PRESSURE SCALING OF DOPANT ESCAPE THROUGH A LAMINAR BOUNDARY LAYER

1. Result and conventions

Arsenic species leave a wafer surface and enter N₂ carrier gas. The gas flows along x, the surface is y = 0, and the boundary layer starts at x = 0.

P: total pressure; P₀: reference pressure; λ = P/P₀
U: gas velocity outside the layer
ρ, μ, ν = μ/ρ: density, dynamic and kinematic viscosity
D: diffusivity of the As species in the carrier
δ(x): layer thickness
τ = δ²/D: escape time

Claim, at fixed temperature and position:

(a) fixed mass flow: τ ∝ P
(b) fixed gas velocity: τ independent of P

Gas laws used by both routes:

– Ideal gas of molecular mass M: ρ = MP/(k_B T), so ρ ∝ P.
– Dilute gas with binary collisions: the mean free path varies as 1/P, and the thermal speed depends on T but not on P. D varies as speed × path, so D = D₀/λ.
– μ varies as ρ × speed × path, so μ does not depend on P. Hence ν = ν₀/λ.

Both operating modes fit one formula:

U = U₀ λ^(−m)

m = 1 keeps ρU fixed, which is fixed mass flow through a fixed cross-section. m = 0 keeps U fixed. The claim becomes τ ∝ P^m.

2. Route A: momentum balance, then a random walk across the film

Step A1. Integral momentum balance.

Steady flow, uniform U, constant ρ and μ:

∂u/∂x + ∂v/∂y = 0
∂(u²)/∂x + ∂(uv)/∂y = ν ∂²u/∂y²

Multiply the first equation by U and subtract the second:

∂[u(U − u)]/∂x + ∂[v(U − u)]/∂y = −ν ∂²u/∂y²

Integrate from y = 0 to δ. At the wall u = v = 0. At the edge u = U and ∂u/∂y = 0. The v term drops out at both limits, and the moving upper limit adds nothing because u(U − u) = 0 there:

d/dx ∫₀^δ u(U − u) dy = ν (∂u/∂y) at y = 0

Step A2. Thickness.

Take a profile of fixed shape, u = U f(η), with η = y/δ. Put J = ∫₀¹ f(1 − f) dη. Then

J U² dδ/dx = ν U f′(0)/δ

With δ(0) = 0 this integrates to

δ² = [2f′(0)/J] νx/U

The bracket is a pure number. For the parabola f = 2η − η²:

f′(0) = 2
J = 2/3 − 8/15 = 2/15
δ² = 30 νx/U = 30 μx/(ρU)

Step A3. Time to cross.

Treat the layer at station x as a stationary film of thickness δ. An As species at height y has mean remaining time θ(y) before it first reaches the edge. In a short time Δt it moves by ξ, with mean zero and ⟨ξ²⟩ = 2DΔt. Therefore

θ(y) = Δt + ⟨θ(y + ξ)⟩ = Δt + θ(y) + DΔt θ″(y)

to first order in Δt, which gives

D θ″ = −1

The surface reflects, so θ′(0) = 0. Arrival at the edge counts as escape, so θ(δ) = 0. The solution is

θ(y) = (δ² − y²)/(2D)
θ(0) = δ²/(2D) = τ/2

The mean crossing time from the surface is thus proportional to τ, with a factor that contains no pressure.

Step A4. Insert the pressure laws.

τ = 30 μx/(ρU D) = 30 μxλ/(ρU D₀)

(a) Fixed mass flow: ρU is constant. δ does not change, D varies as 1/P, and τ ∝ P.

(b) Fixed velocity: ρU ∝ P. δ² varies as 1/P, D varies as 1/P, and the pressure cancels in τ.

The same result in another form, with the Schmidt number Sc = ν/D:

τ = 30 Sc x/U

ν and D both vary as 1/P, so Sc is independent of P. The pressure dependence of τ is that of the transit time x/U.

3. Route B: scaling map of the time-dependent flow problem

This route solves no equation. It turns the solution at P₀ into the solution at P and reads off the change of the clock.

Step B1. The problem.

∂u/∂x + ∂v/∂y = 0
u ∂u/∂x + v ∂u/∂y = ν ∂²u/∂y²
∂c/∂t + u ∂c/∂x + v ∂c/∂y = D ∂²c/∂y²

Here c is the number density of the As species.

Flow conditions: u = v = 0 at y = 0; u = U at x = 0 and far from the wall.

Dopant conditions: before t = 0 the surface holds c = c_s and the distribution is steady. From t = 0 the source is off and ∂c/∂y = 0 at the surface. The incoming gas and the gas far above contain no As.

Step B2. The map.

Let u₀, v₀, c₀ solve the problem at P₀. Define

Y = λ^((1−m)/2) y
s = λ^(−m) t

and propose at pressure P

u(x, y) = λ^(−m) u₀(x, Y)
v(x, y) = λ^(−(1+m)/2) v₀(x, Y)
c(x, y, t) = c₀(x, Y, s)

Step B3. Check each term.

Each y-derivative brings a factor λ^((1−m)/2), and each t-derivative brings λ^(−m).

Continuity:
∂u/∂x: λ^(−m)
∂v/∂y: exponent −(1+m)/2 + (1−m)/2 = −m

Momentum:
u ∂u/∂x: exponent −2m
v ∂u/∂y: exponent −(1+m)/2 − m + (1−m)/2 = −2m
ν ∂²u/∂y²: exponent −1 − m + (1−m) = −2m

Dopant:
∂c/∂t: exponent −m
u ∂c/∂x: exponent −m
v ∂c/∂y: exponent −(1+m)/2 + (1−m)/2 = −m
D ∂²c/∂y²: exponent −1 + (1−m) = −m

Within each equation the factor is common and cancels. The wall conditions are preserved, the outer velocity becomes U₀λ^(−m) as required, and c_s is unchanged. The mapped fields therefore solve the problem at P.

Step B4. Read off the escape time.

Define δ(x) as the height where u reaches a chosen fraction q of U, with 0 < q < 1. The map gives

δ = λ^((m−1)/2) δ₀
τ = δ²/D = λ^(m−1) λ δ₀²/D₀ = λ^m τ₀

This is the claim: m = 1 gives τ ∝ P, and m = 0 gives no dependence on P.

The map also covers removal by the moving gas. Count the As between the surface and δ(x), over a wafer from x = 0 to L:

N(t) = ∫₀^L dx ∫₀^δ c dy

Changing variable from y to Y puts a constant factor in front of N, which cancels in N(t)/N(0). The remaining fraction at P and time t equals the remaining fraction at P₀ and time s = λ^(−m)t. The time to fall to any chosen fraction therefore also scales as P^m.

At fixed mass flow Y = y: the concentration pattern keeps its shape and its clock runs at a rate proportional to 1/P. At fixed velocity s = t: the clock is unchanged and the pattern stretches normal to the wafer as P^(−1/2).

Step B5. Time and flux are different quantities.

While the source is on, the surface flux is −D ∂c/∂y at y = 0. Its scale factor is

λ^(−1) λ^((1−m)/2) = λ^(−(1+m)/2)

At fixed c_s the flux varies as 1/P for fixed mass flow and as P^(−1/2) for fixed velocity. In case (b) lower pressure thus raises the flux while the escape time stays the same.

4. Model case: N₂ carrier from 760 to 40 Torr at fixed mass flow

Assumed model parameters: gas temperature 1000 K, viscosity 4 × 10⁻⁵ kg/(m s), distance x = 10 cm. At 760 Torr the assumed velocity is 1 m/s and the assumed As-species diffusivity is 1 cm²/s. The molecular mass of N₂ is 28 amu. The times below belong to this model; the pressure ratio does not depend on the assumed values.

Quantity | 760 Torr | 40 Torr
U (m/s) | 1 | 19
D (cm²/s) | 1 | 19
δ (cm) | 1.88 | 1.88
τ = δ²/D (s) | 3.52 | 0.185
τ/2, mean film crossing (s) | 1.76 | 0.0925
x/U, transit (s) | 0.100 | 0.00526

The escape time falls by the pressure ratio, a factor of 19. The thickness is unchanged, so the whole gain comes from D.

The mean film crossing takes 17.6 transit times at both pressures, since (τ/2)/(x/U) = 15 Sc. In this model the gas outside the layer moves downstream by more than x during one mean crossing. The stationary film of Route A then gives a diffusion time, not the residence time of As above the wafer. Route B includes the downstream motion and gives the same power of P for the residence time.

Thin-layer check: (δ/x)² = 0.0352 at both pressures. If the velocity were instead held at 1 m/s down to 40 Torr, the formula would give (δ/x)² = 0.668. That is above one half, so the premise δ² ≪ x² is lost for these parameters. Case (b) needs a larger product Ux to reach this pressure.

How does the escape time respond to pressure in the two operating modes? The plot shows τ = δ²/D at x = 10 cm and 1000 K, with the viscosity held fixed and both modes sharing the model values of U and D at 760 Torr: τ falls in proportion to P at fixed mass flow and stays constant at fixed velocity. Toward 40 Torr the fixed-velocity line only continues the formula, because the thin-layer premise is lost there.

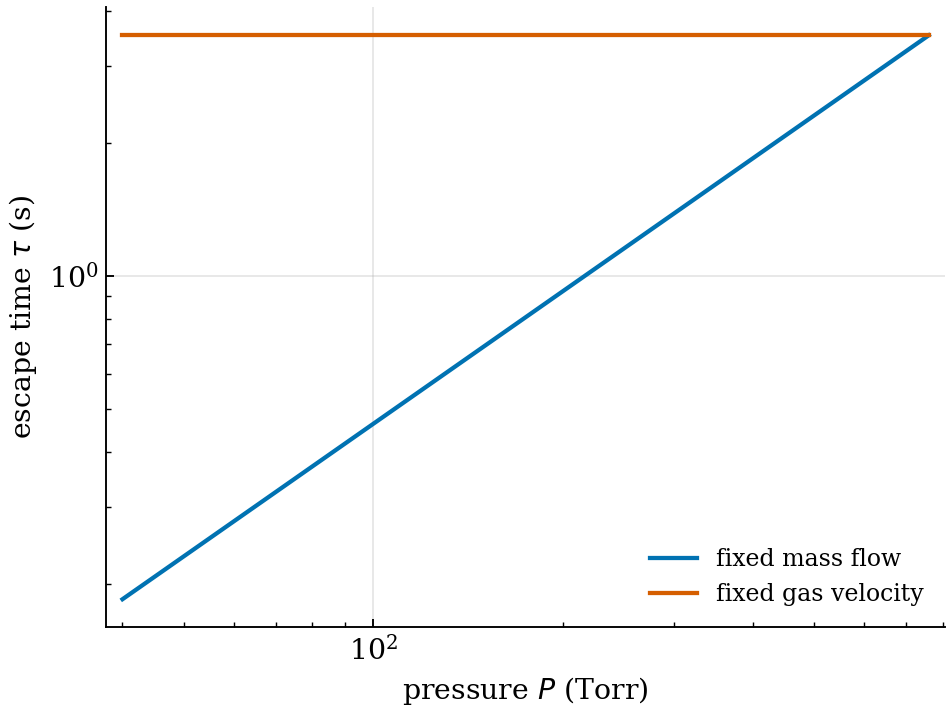

5. What each route assumes

Both routes:
– ideal, dilute continuum gas with D ∝ 1/P and μ independent of P
– uniform temperature and gas composition, the same at all pressures compared
– As species too dilute to alter ρ, μ or the flow
– steady, laminar, two-dimensional flow with uniform U and constant density
– no slip and no net gas flow through the wafer surface
– a thin layer, δ² ≪ x², so diffusion along x is dropped

Route A in addition:
– a velocity profile of the same shape at every x; the parabola sets the factor 30, while the power of P holds for any fixed f
– a stationary film of local thickness δ(x), crossed by diffusion alone
– a surface that reflects As species, and an edge at which arrival counts as escape

Route B in addition:
– one solution for each set of conditions, so that the mapped solution is the physical one
– the same wafer length, source region and chosen fractions at each pressure
– a source switched off at once, with no later release or re-adsorption; a surface process with its own fixed rate would add a second clock that the map does not rescale

Route A supplies a numerical prefactor for a simplified film. Route B supplies no prefactor, but needs neither a profile nor a stationary film.